# Tension that selects no domain

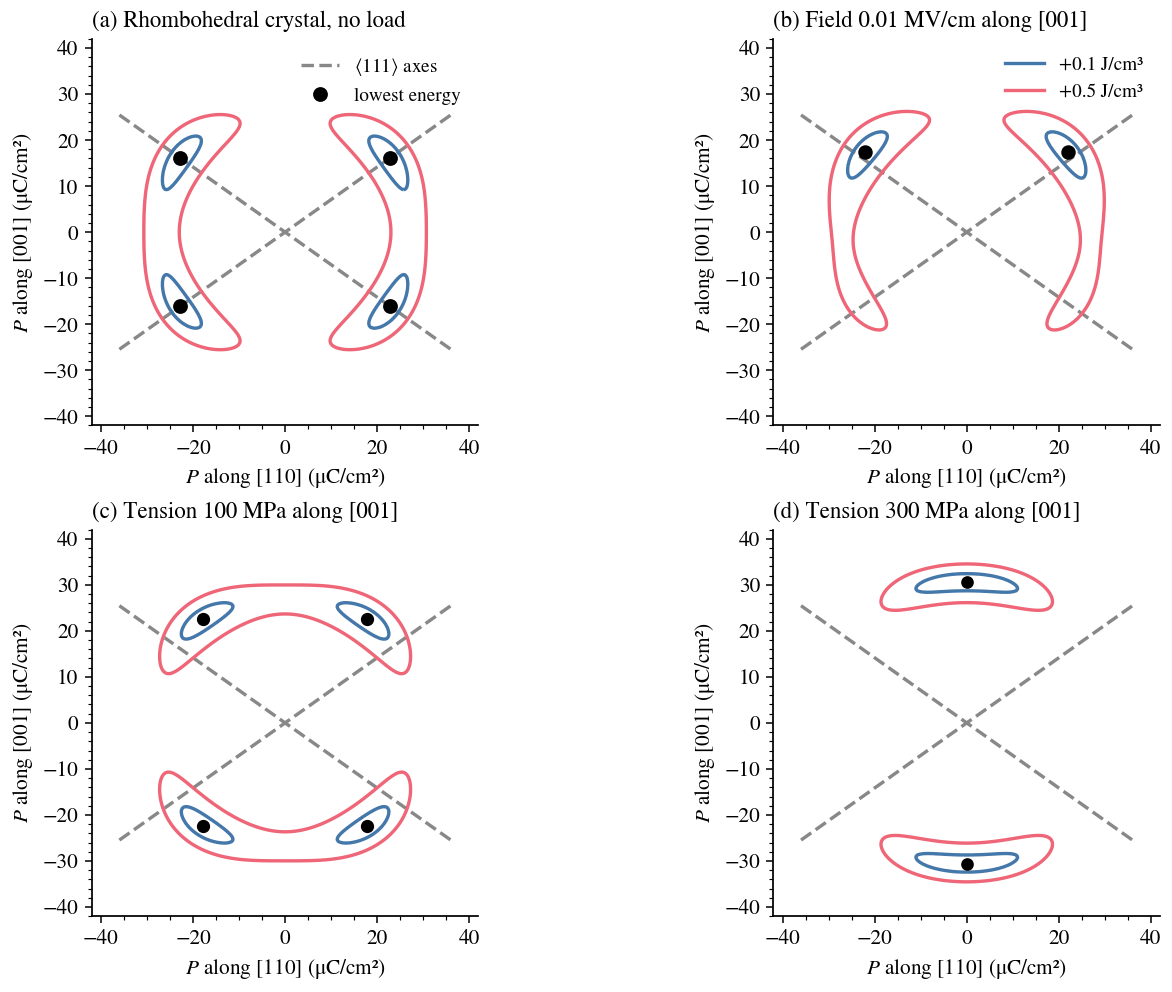

Many expect tension along [001] to pick out some of a ferroelectric's domain states, as a field does. In a rhombohedral crystal it first picks out none.

## Derivation

Let $u$ and $v$ be the polarization components along [110] and [001], and $X=u^2$, $Y=v^2$. A fourth-order Landau energy for uniform polarization under tension $\sigma$ is

$$W=-\alpha(X+Y)+\tfrac12\left(AX^2+2BXY+CY^2\right)-\lambda\sigma Y .$$

Stress enters through $Y$ because strain is even in polarization. For the model crystal drawn here, all constants are positive and $AC>B^2$, so $W$ is strictly convex in $(X,Y)$ and has one minimum there. Every sign choice $(\pm u,\pm v)$ shares its energy, so tension cannot separate these states. The fourfold axis along [001] extends this to the four body diagonals outside the plane.

While $X>0$, setting both derivatives to zero gives

$$AX+BY=\alpha,\qquad BX+CY=\alpha+\lambda\sigma,$$

$$X(\sigma)=X(0)-\frac{\lambda B}{AC-B^2}\,\sigma .$$

The states tilt towards [001], with $u^2$ falling linearly. At $X=0$ they merge, leaving only $\pm v$.

## Test

Count the black dots in (a), (b) and (c). The field term $-Ev$ is odd in $v$ and removes some of them; the tension only moves them.

Now read the horizontal coordinate of a right-hand dot in (a) and in (c), and square both. The square has dropped by about two fifths under 100 MPa, so it should vanish near

$$\sigma_c\approx\frac{100\ \text{MPa}}{0.4}=250\ \text{MPa}.$$

Panel (d), at 300 MPa, lies beyond this threshold, and its dots sit where the derivation puts them. Had $u$ itself fallen linearly, the same two readings would have left dots near $u=\pm8$ μC/cm² in (d).

Eight states have become two by merging in pairs of fours, and neither sign of $v$ has been preferred at any stage.